\section*{Diffusion current from a point charge below a wide junction}

\subsection*{1. Model and conventions}

\begin{itemize}
\item p-type GaAs fills $x>0$. The junction edge is the plane $x=0$, which absorbs every electron that reaches it.
\item Electrons of total charge magnitude $Q$ start at the point $x=z$ at $t=0$. They diffuse with constant $D$ and recombine at the rate $1/\tau$. There is no field in $x>0$, and $D$ and $\tau$ do not depend on density.
\item $I>0$ is the rate at which charge magnitude crosses $x=0$. Transit through the junction takes no time.
\end{itemize}

Integrate the density over both lateral coordinates. The lateral diffusion terms vanish, since no flux leaves at infinity. The charge per unit depth $q(x,t)$ obeys
\begin{equation}
\partial_t q = D\,\partial_x^2 q - q/\tau,\qquad q(0,t)=0,\qquad q(x,0)=Q\,\delta(x-z).
\end{equation}
An image of opposite sign at $x=-z$ meets the boundary condition:
\begin{equation}
q=\frac{Q\,e^{-t/\tau}}{\sqrt{4\pi Dt}}\left[e^{-(x-z)^2/4Dt}-e^{-(x+z)^2/4Dt}\right].
\end{equation}
The current is $I=D\,\partial_x q$ at $x=0$:
\begin{equation}
I(t)=\frac{Qz}{\sqrt{4\pi D t^3}}\exp\!\left(-\frac{z^2}{4Dt}-\frac{t}{\tau}\right).
\end{equation}

\subsection*{2. Dimensional analysis}

Six quantities ($I,Q,z,D,\tau,t$) and three dimensions (charge, length, time) leave three groups. With $t_d=z^2/D$ and $L=\sqrt{D\tau}$, take
\begin{equation}
\theta=\frac{t}{t_d},\qquad \lambda=\frac{z}{L},\qquad \frac{I\,t_d}{Q}=f(\theta,\lambda).
\end{equation}
Since $t/\tau=\lambda^2\theta$, the solution gives
\begin{equation}
f=\frac{1}{\sqrt{4\pi\theta^3}}\exp\!\left(-\frac{1}{4\theta}-\lambda^2\theta\right).
\end{equation}
The ratio $Q/t_d$ sets the scale of $I$, $\theta$ the stage of the pulse, and $\lambda$ its shape.

\subsection*{3. Current at a fixed time}

The local scaling exponents are
\begin{equation}
\frac{\partial\ln I}{\partial\ln z}=1-\frac{z^2}{2Dt},\quad
\frac{\partial\ln I}{\partial\ln D}=-\frac12+\frac{z^2}{4Dt},\quad
\frac{\partial\ln I}{\partial\ln \tau}=\frac{t}{\tau}.
\end{equation}

\begin{itemize}
\item \textbf{Depth.} Small $z$: $I\propto z\,(1-z^2/4Dt+\dots)$. Large $z$: the Gaussian factor dominates. The maximum at $z=\sqrt{2Dt}$ separates the regimes.
\item \textbf{Diffusion constant.} Large $D$: $I\propto D^{-1/2}(1-z^2/4Dt+\dots)$. Small $D$: $I$ vanishes faster than any power of $D$. The maximum is at $D=z^2/2t$.
\item \textbf{Lifetime.} Large $\tau$: a factor $1-t/\tau+\dots$. Small $\tau$: the full factor $e^{-t/\tau}$. The crossover is at $\tau=t$.
\item \textbf{Time.} Early, $t\ll\tau$:
\begin{equation}
I=\frac{Qz}{\sqrt{4\pi Dt^3}}\,e^{-z^2/4Dt}\left(1-\frac{t}{\tau}+\dots\right).
\end{equation}
Late, $t\gg z^2/4D$:
\begin{equation}
I=\frac{Qz}{\sqrt{4\pi Dt^3}}\,e^{-t/\tau}\left(1-\frac{z^2}{4Dt}+\dots\right).
\end{equation}
\end{itemize}

If $\lambda\ll1$, both corrections are small in the window $t_d/4\ll t\ll\tau$, where $I\propto t^{-3/2}$. Its bounds have the ratio $4/\lambda^2$. The two corrections are equal at $t=t_d/2\lambda$.

The scaled current $f=I\,t_d/Q$ is plotted against $\theta=t/t_d$ at fixed $\lambda=$ 0.1 and $\lambda=$ 0.2, together with the power law $\theta^{-3/2}/\sqrt{4\pi}$; the vertical lines bound the window for the smaller $\lambda$. Well inside the window the current follows the power law closely, while the factor $e^{-z^2/4Dt}$ suppresses it at early times and recombination cuts it off at late times. The larger $\lambda$ brings the cutoff forward but hardly changes the peak.

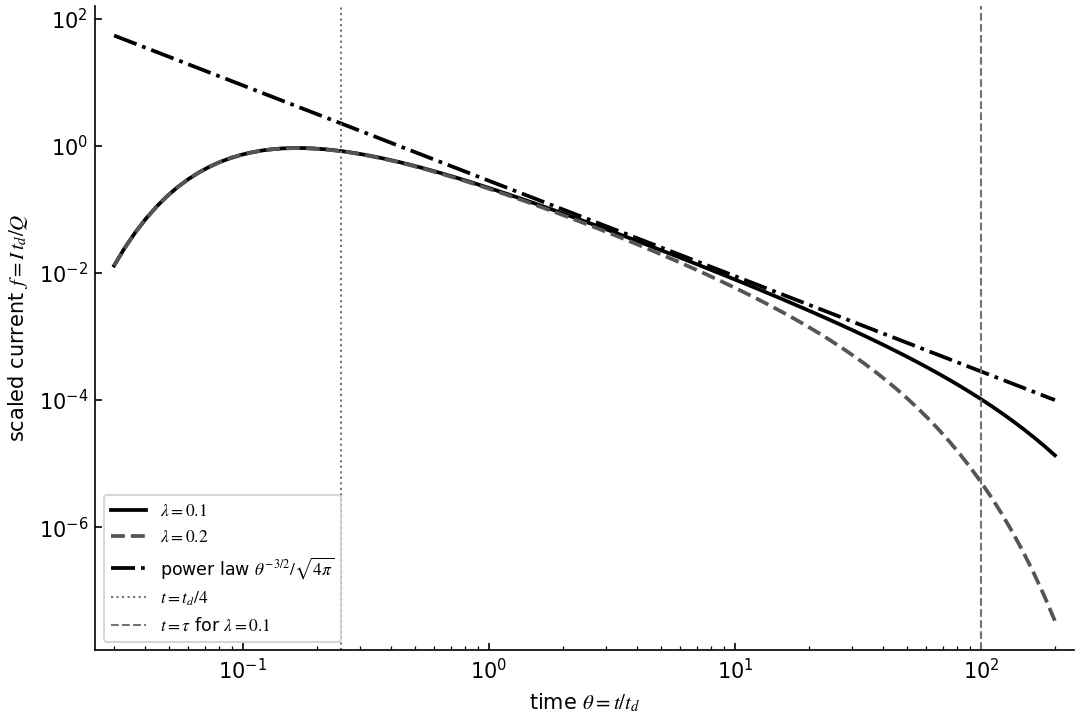

\subsection*{4. Peak}

Setting $\partial_\theta\ln f=0$ gives $\lambda^2\theta^2+\tfrac32\theta-\tfrac14=0$. With $s=\sqrt{9+4\lambda^2}$, the positive root and the height are
\begin{equation}
\theta_p=\frac{1}{3+s},\qquad f_p=\frac{(3+s)^{3/2}}{\sqrt{4\pi}}\,e^{-s/2}.
\end{equation}

Shallow release, $\lambda\ll1$, where $s=3+2\lambda^2/3+\dots$:
\begin{equation}
\theta_p=\frac16\left(1-\frac{\lambda^2}{9}+\dots\right),\qquad
f_p=3\sqrt{\frac{6}{\pi}}\,e^{-3/2}\left(1-\frac{\lambda^2}{6}+\dots\right).
\end{equation}
The leading height is $f_p=$ 0.925, so $I_p\propto QD/z^2$.

Deep release, $\lambda\gg1$, where $s=2\lambda+9/4\lambda+\dots$:
\begin{equation}
\theta_p=\frac{1}{2\lambda}\left(1-\frac{3}{2\lambda}+\dots\right),\qquad
f_p=\sqrt{\frac{2}{\pi}}\,\lambda^{3/2}e^{-\lambda}\left(1+\frac{9}{8\lambda}+\dots\right).
\end{equation}
Thus $t_p\propto z^2$ turns into $t_p\propto z$. The leading forms of $\theta_p$ meet at $\lambda=3$, that is, at $z=3L$.

\subsection*{5. Collected charge}

The fraction collected up to time $\theta t_d$ is
\begin{equation}
G=\frac12\left[e^{-\lambda}\,\mathrm{erfc}\!\left(\frac{1}{2\sqrt\theta}-\lambda\sqrt\theta\right)+e^{\lambda}\,\mathrm{erfc}\!\left(\frac{1}{2\sqrt\theta}+\lambda\sqrt\theta\right)\right].
\end{equation}
Proof: $\partial_\theta G=f$, and $G\to0$ as $\theta\to0$. For $\theta\to\infty$ the first erfc tends to 2 and the second to 0, so the total fraction is
\begin{equation}
\eta=e^{-\lambda}=e^{-z/\sqrt{D\tau}}.
\end{equation}

\begin{itemize}
\item Small $z$, large $D$ or large $\tau$: $\eta=1-\lambda+\lambda^2/2-\dots$
\item Large $z$, small $D$ or small $\tau$: $\eta$ is exponentially small.
\item The exponent reaches 1 at $z=L$, equivalently at $D=z^2/\tau$ or $\tau=z^2/D$.
\end{itemize}

For $\lambda\ll1$ the loss is linear in $\lambda$ to leading order, though the peak changes by relative order $\lambda^2$. The tail explains this. Without recombination, the fraction still uncollected at time $t$ is
\begin{equation}
\mathrm{erf}\!\left(\frac{z}{\sqrt{4Dt}}\right)=\frac{z}{\sqrt{\pi Dt}}\left(1-\frac{z^2}{12Dt}+\dots\right).
\end{equation}
At $t=\tau$ its leading term is $\lambda/\sqrt\pi$, of the same order as the loss.

\textbf{Arrival times.} Replacing $1/\tau$ by $1/\tau+p$ in $\eta$ gives the Laplace transform of $I/Q$. The first two derivatives of its logarithm at $p=0$ give the mean and variance over collected electrons:
\begin{equation}
t_m=\frac{z\tau}{2L},\qquad \sigma^2=\frac{z\tau^2}{4L},\qquad \frac{\sigma}{t_m}=\sqrt{\frac{L}{z}}.
\end{equation}
The pulse is relatively broad for $z\ll L$ and narrow for $z\gg L$. At fixed $z$ and $D$, $t_m\propto\sqrt\tau$ diverges as $\tau\to\infty$.

\subsection*{6. How wide is wide?}

Keep the whole plane absorbing, but count the current within a disc of radius $a$ centred above the release point. The lateral distribution is Gaussian, so a fraction $e^{-a^2/4Dt}$ of the flux at time $t$ falls outside. This factor replaces $z^2$ by $\rho^2=z^2+a^2$ in the exponent of $I$. Integration over time gives the missed share of the collected charge:
\begin{equation}
m=\frac{z}{\rho}\,e^{-(\rho-z)/L}.
\end{equation}

\begin{itemize}
\item $a\gg z$ with $L\to\infty$: $m=(z/a)(1-z^2/2a^2+\dots)$. The approach to the wide limit is algebraic.
\item Finite $L$: $m$ also falls exponentially once $\rho-z$ exceeds $L$.
\item $a\to0$ at fixed $z$ and $L$: the disc receives the share $1-m=(a^2/2z^2)(1+z/L)+\dots$
\end{itemize}

\subsection*{7. Numbers for GaAs}

Take 300 K and a deposited energy of 100 keV. The band gap is 1.42 eV (compiled value, Wing 2021). An assumed cost of 3 gaps per electron--hole pair gives 2.35 × 10⁴ electrons, or $Q=$ 3.76 fC. With assumed $D=$ 100 cm$^2$/s and $\tau=$ 10 ns, the diffusion length is $L=$ 10 $\mu$m. The results below belong to this model.

\begin{center}
\begin{tabular}{rrrrrrr}
$z$ ($\mu$m) & $\lambda$ & $t_d$ (ns) & $t_p$ (ns) & $t_m$ (ns) & $I_p$ (nA) & $\eta$ \\ \hline
1 & 0.100 & 0.100 & 0.0166 & 0.500 & 3.47 × 10⁴ & 0.905 \\
5 & 0.500 & 2.50 & 0.406 & 2.50 & 1340 & 0.607 \\
50 & 5 & 250 & 18.6 & 25 & 1.13 & 0.00674
\end{tabular}
\end{center}

\begin{itemize}
\item The first two depths lie below the collection crossover $z=L$. The third lies beyond the peak-time crossover $3L=$ 30 $\mu$m.
\item At the first depth, the bounds of the $t^{-3/2}$ window are 0.0250 ns and 10 ns, a ratio of 400.
\item At the second depth, $\lambda=1$ would require $\tau=$ 2.50 ns at the given $D$, or $D=$ 25 cm$^2$/s at the given $\tau$.
\item For a disc of radius $a=$ 50 $\mu$m above the second depth, the missed share is $m=$ 0.00108.
\end{itemize}